# Where does the Dirac–Coulomb energy formula come from, and why is there no $n_r=0$ state for $\kappa>0$?

I am trying to derive the bound-state energies of the Dirac equation for an electron in the field of a point nucleus,

$$E=mc^2\left[1+\frac{(Z\alpha)^2}{(n-|\kappa|+\gamma)^2}\right]^{-1/2},\qquad \gamma=\sqrt{\kappa^2-(Z\alpha)^2}.$$

The sign of $\kappa$ drops out, so I would expect every level to occur with both signs. For hydrogen with $n=2$ that gives $\kappa=\pm1,\pm2$, which makes twelve states, whereas the Schrödinger equation with spin has eight. How does the series solution produce the formula, which step removes the four extra states, and what are the $n=2$ energies of hydrogen?

---

## Answer

The four extra states are those with $\kappa=+2$. They would need a series that ends at its first term, and the equations at the origin forbid this for positive $\kappa$. The eight problems below prove this along with the energy formula.

**Premises.** One electron of mass $m$ moves in the static field of a point nucleus of charge number $Z$. The nucleus has infinite mass and no magnetic moment, and the electron is not coupled to a quantised radiation field. With the fine-structure constant $\alpha$, write

$$\zeta=Z\alpha,\qquad V(r)=-\frac{\zeta\hbar c}{r},\qquad 0<\zeta<1 .$$

The energy $E$ includes the rest energy. In terms of the Pauli matrices $\boldsymbol\sigma$ and the upper and lower two-component spinors $\varphi$ and $\chi$, the stationary Dirac equation is

$$c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(E-V-mc^2)\,\varphi,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi=(E-V+mc^2)\,\chi. \tag{1}$$

A bound state is a solution with $|E|<mc^2$ that has a finite norm and a finite expectation value of $V$. All results below hold under these premises.

### Problem 1. Separate the angles

*Reduce (1) to two radial equations, and relate the quantum number $\kappa$ in them to the total angular momentum $j$.*

**Solution.** Let $\boldsymbol\ell=\mathbf r\times\mathbf p/\hbar$. Couple a spherical harmonic of degree $l$ with spin 1/2 to a normalised spinor with total angular momentum $j$ and projection $\mu$. On this spinor $\boldsymbol\sigma\cdot\boldsymbol\ell$ has the eigenvalue $j(j+1)-l(l+1)-3/4$, which equals $l$ for $j=l+1/2$ and $-(l+1)$ for $j=l-1/2$. Call the spinor $\Omega_{\kappa\mu}$, with $\kappa$ defined by

$$\boldsymbol\sigma\cdot\boldsymbol\ell\;\Omega_{\kappa\mu}=-(\kappa+1)\,\Omega_{\kappa\mu}.$$

Then $\kappa=-(l+1)$ for $j=l+1/2$, and $\kappa=l$ for $j=l-1/2$. In both cases $\kappa$ is a nonzero integer with

$$|\kappa|=j+\tfrac12 .$$

The two signs of $\kappa$ therefore label the two orbital parities that belong to one $j$.

The operator $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with the total angular momentum, reverses parity and has square one. It thus turns $\Omega_{\kappa\mu}$ into $\Omega_{-\kappa\mu}$ up to a phase, which we fix by $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. The Pauli identity $(\boldsymbol\sigma\cdot\mathbf r)(\boldsymbol\sigma\cdot\mathbf p)=\mathbf r\cdot\mathbf p+i\hbar\,\boldsymbol\sigma\cdot\boldsymbol\ell$ gives

$$\boldsymbol\sigma\cdot\mathbf p=-i\hbar\,\boldsymbol\sigma\cdot\hat{\mathbf r}\left(\partial_r-\frac{\boldsymbol\sigma\cdot\boldsymbol\ell}{r}\right),$$

so that for any radial function $u$

$$\boldsymbol\sigma\cdot\mathbf p\;\frac{u}{r}\,\Omega_{\kappa\mu}=\frac{i\hbar}{r}\left(\frac{du}{dr}+\frac{\kappa u}{r}\right)\Omega_{-\kappa\mu}.$$

Now put $\varphi=(G/r)\,\Omega_{\kappa\mu}$ and $\chi=i(F/r)\,\Omega_{-\kappa\mu}$. The angular factors cancel from (1) and leave

$$\frac{dG}{dr}+\frac{\kappa G}{r}=\frac{mc^2+E-V}{\hbar c}\,F,\qquad \frac{dF}{dr}-\frac{\kappa F}{r}=\frac{mc^2-E+V}{\hbar c}\,G. \tag{2}$$

The coefficients are real, so $G$ and $F$ can be taken real, and the norm is $\int_0^\infty(G^2+F^2)\,dr$. Since $\mu$ is absent from (2), each radial solution stands for $2j+1=2|\kappa|$ states. The letters s, p, d will refer to the $l$ of the upper spinor.

### Problem 2. Find the behaviour at the origin

*Make (2) dimensionless and find the power of the radius with which a bound state starts.*

**Solution.** Define

$$\varepsilon=\frac{E}{mc^2},\qquad \lambda=\sqrt{1-\varepsilon^2},\qquad \nu=\sqrt{\frac{1-\varepsilon}{1+\varepsilon}},\qquad \rho=\frac{\lambda mc}{\hbar}\,r .$$

For a bound state both $\lambda$ and $\nu$ are positive. Because $(1+\varepsilon)/\lambda=1/\nu$ and $(1-\varepsilon)/\lambda=\nu$, equations (2) become

$$G'+\frac{\kappa}{\rho}G=\left(\frac1\nu+\frac\zeta\rho\right)F,\qquad F'-\frac{\kappa}{\rho}F=\left(\nu-\frac\zeta\rho\right)G, \tag{3}$$

where the prime means $d/d\rho$. The origin is a regular singular point. Inserting $G\sim g_0\rho^s$ and $F\sim f_0\rho^s$ and collecting the terms in $\rho^{s-1}$ gives

$$(s+\kappa)\,g_0-\zeta f_0=0,\qquad \zeta g_0+(s-\kappa)\,f_0=0 .$$

A nonzero solution requires the determinant $s^2-\kappa^2+\zeta^2$ to vanish, so $s=\pm\gamma$ with

$$\gamma=\sqrt{\kappa^2-\zeta^2},\qquad 0<\gamma<|\kappa| .$$

The expectation value of $V$ is proportional to $\int(G^2+F^2)\,d\rho/\rho$. Near the origin its integrand goes as $\rho^{2s-1}$, which is integrable for $s=\gamma$ and not for $s=-\gamma$. A bound state therefore starts as $\rho^\gamma$, with

$$f_0=\frac{\gamma+\kappa}{\zeta}\,g_0,\qquad g_0\neq0. \tag{4}$$

Since $\gamma<|\kappa|$, the ratio $f_0/g_0$ has the sign of $\kappa$. For given $\kappa$ and $E$, this solution is unique up to a constant factor.

### Problem 3. Reduce the series to one recurrence

*Expand $G$ and $F$ in powers of $\rho$, and find one sequence that determines all the coefficients.*

**Solution.** Without the $1/\rho$ terms, (3) reads $G'=F/\nu$ and $F'=\nu G$, with solutions $e^{\pm\rho}$. Take out the decaying exponential:

$$G=\rho^\gamma e^{-\rho}\sum_{k\ge0}g_k\rho^k,\qquad F=\rho^\gamma e^{-\rho}\sum_{k\ge0}f_k\rho^k .$$

By the Frobenius theorem these series converge for all finite $\rho$, because (3) has no other finite singular point. For $k\ge1$ the terms in $\rho^{k+\gamma-1}$ give

$$(k+\gamma+\kappa)\,g_k-\zeta f_k=g_{k-1}+f_{k-1}/\nu,$$

$$\zeta g_k+(k+\gamma-\kappa)\,f_k=\nu g_{k-1}+f_{k-1}.$$

The second right-hand side is $\nu$ times the first. Both are therefore fixed by the combination

$$w_k=g_k+f_k/\nu$$

at index $k-1$. The determinant of the left-hand sides is $(k+\gamma)^2-\kappa^2+\zeta^2=k(k+2\gamma)$, which is positive, and solving gives

$$g_k=\frac{k+\gamma-\kappa+\zeta\nu}{k(k+2\gamma)}\,w_{k-1},\qquad f_k=\frac{\nu(k+\gamma+\kappa)-\zeta}{k(k+2\gamma)}\,w_{k-1}. \tag{5}$$

In the sum $g_k+f_k/\nu$ the terms linear in $\kappa$ cancel:

$$w_k=\frac{2(k+\gamma-\eta)}{k(k+2\gamma)}\,w_{k-1},\qquad \eta=\frac\zeta2\left(\frac1\nu-\nu\right)=\frac{\zeta\varepsilon}{\sqrt{1-\varepsilon^2}}. \tag{6}$$

The starting value follows from (4):

$$w_0=\frac{\zeta\nu+\gamma+\kappa}{\zeta\nu}\,g_0. \tag{7}$$

The recurrence (6) is the same for $\kappa$ and $-\kappa$, while the starting value (7) depends on the sign.

### Problem 4. Terminate the series

*Show that the series of a bound state must end, and find every way in which it can.*

**Solution.** Suppose that no $w_k$ vanishes. By (6), $k\,w_k/w_{k-1}$ tends to 2, so beyond some index the ratio $w_k/w_{k-1}$ exceeds $3/(2k)$. From there on the $w_k$ share one sign and obey $|w_k|\ge C\,(3/2)^k/k!$ with a constant $C>0$. The modulus of $\sum w_k\rho^k$ is then at least $Ce^{3\rho/2}$ minus a polynomial. Hence

$$G+F/\nu=\rho^\gamma e^{-\rho}\sum_{k\ge0} w_k\rho^k$$

grows at least as fast as $\rho^\gamma e^{\rho/2}$, and the norm diverges.

Some $w_k$ must therefore vanish. Call the first such index $n_r$. By (5) and (6), all $g_k$ and $f_k$ with $k>n_r$ are zero. Both functions are then $\rho^\gamma e^{-\rho}$ times a polynomial, so the norm and the potential energy are finite. There are two cases.

**Case $n_r=0$.** By (7), $w_0=0$ means

$$\zeta\nu=-(\gamma+\kappa).$$

The left side is positive, and the right side has the sign of $-\kappa$. For $\kappa>0$ there is no solution. For $\kappa<0$ we get $\nu=(|\kappa|-\gamma)/\zeta$, and with $\zeta^2=(|\kappa|-\gamma)(|\kappa|+\gamma)$ also $1/\nu=(|\kappa|+\gamma)/\zeta$. The definition of $\eta$ in (6) then gives $\eta=\gamma$.

In terms of the functions themselves, a one-term solution has the constant ratio $F/G=-\nu$, which is negative. The origin requires this ratio to have the sign of $\kappa$, and the two demands agree for negative $\kappa$ alone.

**Case $n_r\ge1$.** Here $w_{n_r-1}\neq0$, so the numerator in (6) must vanish at $k=n_r$, which gives $\eta=n_r+\gamma$. Conversely, at this value of $\eta$ the starting value is nonzero, since $w_0=0$ would force $\eta=\gamma$. The numerators with $k<n_r$ are nonzero too. The series thus ends at $n_r$ for either sign of $\kappa$.

Together the two cases give

$$\eta=n_r+\gamma,\qquad n_r=\begin{cases}0,1,2,\dots&\kappa<0,\\ 1,2,3,\dots&\kappa>0.\end{cases} \tag{8}$$

If one inserts $\eta=\gamma$ for positive $\kappa$, then $\zeta\nu=\kappa-\gamma$, and (7) gives $w_0=2\kappa g_0/(\kappa-\gamma)\neq0$. The ratio in (6) becomes $2/(k+2\gamma)$, which vanishes for no $k$, so that solution cannot be normalised.

### Problem 5. Obtain the spectrum and count the states

*Solve (8) for the energy, and find the degeneracies.*

**Solution.** As $\varepsilon$ runs from $-1$ to $1$, the function $\eta=\zeta\varepsilon/\sqrt{1-\varepsilon^2}$ rises monotonically through all real values. Each value in (8) thus belongs to one energy, which is positive because $\eta>0$. With $N=\sqrt{\eta^2+\zeta^2}$ the solution is

$$\varepsilon=\frac\eta N,\qquad \lambda=\frac\zeta N,\qquad \zeta\nu=N-\eta. \tag{9}$$

Define the principal quantum number $n=n_r+|\kappa|$. Then $\eta=n-|\kappa|+\gamma$, and

$$\boxed{E_{nj}=mc^2\left[1+\frac{(Z\alpha)^2}{(n-|\kappa|+\gamma)^2}\right]^{-1/2}} \tag{10}$$

with $|\kappa|=j+1/2$ and $\gamma=\sqrt{\kappa^2-(Z\alpha)^2}$. The binding energy $B=mc^2-E_{nj}$ follows from (9) as

$$B=\frac{mc^2\zeta^2}{N(N+\eta)}. \tag{11}$$

The energy depends on $\kappa$ through $|\kappa|$, so **states of equal $n$ and $j$ are degenerate**.

By (8), the values of $\kappa$ at given $n$ are $-1,\dots,-n$ and $+1,\dots,n-1$. Each level with $j<n-1/2$ contains both $l=j-1/2$ and $l=j+1/2$ and holds $2(2j+1)$ states. The level with $j=n-1/2$ has $n_r=0$, contains the single value $l=n-1$ and holds $2j+1$ states. The shell has

$$\sum_{q=1}^{n}2q+\sum_{q=1}^{n-1}2q=2n^2$$

states in all.

For the order of the levels, write $\eta=n-\delta$ with

$$\delta=|\kappa|-\gamma=\frac{\zeta^2}{|\kappa|+\gamma}.$$

Since $\delta$ falls as $|\kappa|$ grows, and $E$ rises with $\eta$, the energy at fixed $n$ increases with $j$.

### Problem 6. Find how the relativistic shift scales with $Z$

*Expand (10) through order $\zeta^4$, and compare the expansion with the closed form for the ground state.*

**Solution.** To lowest order $\delta=\zeta^2/(2|\kappa|)$, so that

$$\frac1{(n-\delta)^2}=\frac1{n^2}+\frac{\zeta^2}{n^3|\kappa|}+O(\zeta^4).$$

With $(1+y)^{-1/2}=1-y/2+3y^2/8+O(y^3)$ and $y=\zeta^2/(n-\delta)^2$, this gives

$$\frac{E_{nj}}{mc^2}=1-\frac{\zeta^2}{2n^2}-\frac{\zeta^4}{2n^4}\left(\frac n{j+1/2}-\frac34\right)+O(\zeta^6). \tag{12}$$

The second term corresponds to the Schrödinger binding energy $B_0=mc^2\zeta^2/(2n^2)$. The bracket in the third is positive because $j+1/2\le n$. At this order every level is lowered, and within a shell $j=1/2$ is lowered most. The shift grows as $Z^4$, and its ratio to $B_0$ as $Z^2$.

The ground state has $n=1$ and $\kappa=-1$, so $\eta=\gamma$, $N=1$ and $E=\gamma mc^2$. Equation (11) gives $B/B_0=2/(1+\gamma)$, or

$$\frac{B-B_0}{B_0}=\frac{\zeta^2}{(1+\gamma)^2},$$

whereas (12) gives $\zeta^2/4$ for the same ratio. The table evaluates both for one electron and a point nucleus, with $1/\alpha$ = 137.035999.

| Nucleus | $Z$ | $(B-B_0)/B_0$, closed form | $\zeta^2/4$ |
|---|---|---|---|
| H | 1 | 1.33 × 10⁻⁵ | 1.33 × 10⁻⁵ |
| Si | 14 | 0.00262 | 0.00261 |
| W | 74 | 0.0860 | 0.0729 |
| Bi | 83 | 0.114 | 0.0917 |

The closed form exceeds the leading term by the factor $4/(1+\gamma)^2$, which increases with $Z$. The fractional shift of the ground state thus grows faster than $Z^2$.

### Problem 7. Construct the $n=2$ states

*List the states of the $n=2$ shell and find their radial functions.*

**Solution.** The allowed pairs $(\kappa,n_r)$ are $(-1,1)$ for $2s_{1/2}$, $(+1,1)$ for $2p_{1/2}$ and $(-2,0)$ for $2p_{3/2}$. They hold $2+2+4=8$ states. The pair $(+2,0)$ would be a $2d_{3/2}$ level with four states, and (8) excludes it. Write $\gamma_1=\sqrt{1-\zeta^2}$ and $\gamma_2=\sqrt{4-\zeta^2}$.

For $2p_{3/2}$ we have $\eta=\gamma_2$ and $N=2$, and the series has one term:

$$G\propto\rho^{\gamma_2}e^{-\rho},\qquad F=-\frac{2-\gamma_2}{\zeta}\,G .$$

For the two $j=1/2$ states $\eta=1+\gamma_1$, and $N$ takes the value $N_1=\sqrt{2(1+\gamma_1)}$, which lies between $\sqrt2$ and 2. It follows that $1+2\gamma_1=N_1^2-1$ and $\zeta\nu=N_1(2-N_1)/2$. Equations (5) and (7) then give

$$\frac{g_1}{g_0}=\frac{2(N_1-\kappa)(N_1-1+\kappa)}{(N_1^2-1)\,N_1\,(2-N_1)} .$$

Setting $\kappa=-1$ and $\kappa=+1$ in turn,

$$G_{2s_{1/2}}\propto\rho^{\gamma_1}e^{-\rho}\left[1-\frac{2\rho}{N_1(N_1-1)}\right],$$

$$G_{2p_{1/2}}\propto\rho^{\gamma_1}e^{-\rho}\left[1+\frac{2\rho}{(N_1+1)(2-N_1)}\right].$$

In each case $F$ is fixed by $f_0$ from (4) and by $f_1=-\nu g_1$, which is the condition $w_1=0$.

The first function has one node at positive $\rho$ and the second has none. The two states thus share an energy while differing in parity and in radial shape. With the Bohr radius $a_0=\hbar/(mc\alpha)$, equation (9) gives $\rho=Zr/(Na_0)$, so the node of $G_{2s_{1/2}}$ lies at

$$r=\frac{N_1^2(N_1-1)}{2}\,\frac{a_0}{Z}.$$

Because $N_1<2$, this is inside the nonrelativistic position $2a_0/Z$, which is the value at $N_1=2$.

### Problem 8. Evaluate the $n=2$ levels of hydrogen

*Find the binding energies and the fine-structure interval for $Z=1$.*

**Solution.** Inserting the values of $\eta$ and $N$ from Problem 7 into (9) gives, for $j=1/2$ and $j=3/2$,

$$\varepsilon_{1/2}=\sqrt{\frac{1+\gamma_1}{2}},\qquad \varepsilon_{3/2}=\sqrt{1-\frac{\zeta^2}{4}} .$$

With $\zeta^2=1-\gamma_1^2$, the difference of their squares is

$$\varepsilon_{3/2}^2-\varepsilon_{1/2}^2=\frac{(1-\gamma_1)^2}{4}=\frac{\zeta^4}{4(1+\gamma_1)^2}.$$

Dividing by $\varepsilon_{1/2}+\varepsilon_{3/2}$ gives the interval between the levels:

$$\Delta E=\frac{mc^2\zeta^4}{4(1+\gamma_1)^2(\varepsilon_{1/2}+\varepsilon_{3/2})}=\frac{mc^2\zeta^4}{32}\left[1+\frac58\zeta^2+O(\zeta^4)\right]. \tag{13}$$

The expansion uses $(1+\gamma_1)^2=4(1-\zeta^2/2)+O(\zeta^4)$ and $\varepsilon_{1/2}+\varepsilon_{3/2}=2(1-\zeta^2/8)+O(\zeta^4)$. Its leading term agrees with (12), which lowers $j=1/2$ by $5mc^2\zeta^4/128$ and $j=3/2$ by $mc^2\zeta^4/128$.

Dividing these two shifts by $B_0$ gives $-5\zeta^2/16$ and $-\zeta^2/16$, which the figure compares with $(B_0-B)/B_0$ from the closed form (11) as the charge of the point nucleus grows. Both levels fall below the Schrödinger energy, and the degenerate pair $2s_{1/2}$, $2p_{1/2}$ stays below $2p_{3/2}$ at every $Z$. The expansion is accurate for light nuclei but underestimates the shifts of heavy ones: at $Z$ = 83 the full shift is larger by a factor of 1.25 for $j=1/2$ and 1.05 for $j=3/2$.

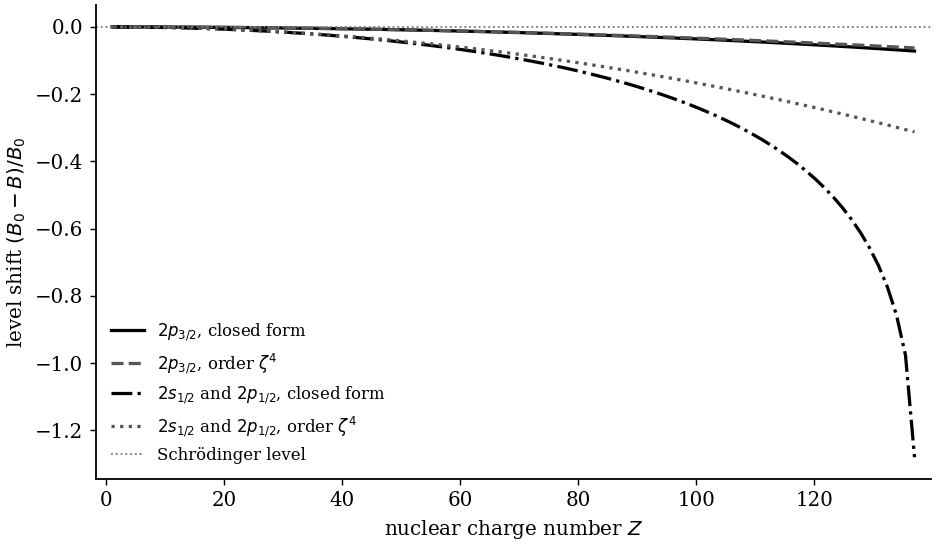

For hydrogen $\zeta=\alpha$. With $mc^2$ = 510998.95 eV, the Schrödinger binding energy of the shell is $B_0$ = 3.4014233 eV, and (11) gives the following levels.

| Level | $\kappa$ | $n_r$ | States | $B$ (eV) | $B-B_0$ (μeV) |
|---|---|---|---|---|---|
| $2p_{3/2}$ | $-2$ | 0 | 4 | 3.4014346 | 11.32 |
| $2p_{1/2}$ | $+1$ | 1 | 2 | 3.4014799 | 56.60 |
| $2s_{1/2}$ | $-1$ | 1 | 2 | 3.4014799 | 56.60 |

The leading term of (13) corresponds to a frequency of 10.94928 GHz, and the closed form exceeds it by the fraction 3.33 × 10⁻⁵.

For a fixed point nucleus, the eight $n=2$ states of hydrogen therefore form two fourfold levels. The lower one consists of the degenerate $2s_{1/2}$ and $2p_{1/2}$ states, and $2p_{3/2}$ lies above it by $\Delta E$ = **45.2841 μeV**, or $\Delta E/h$ = **10.94965 GHz**.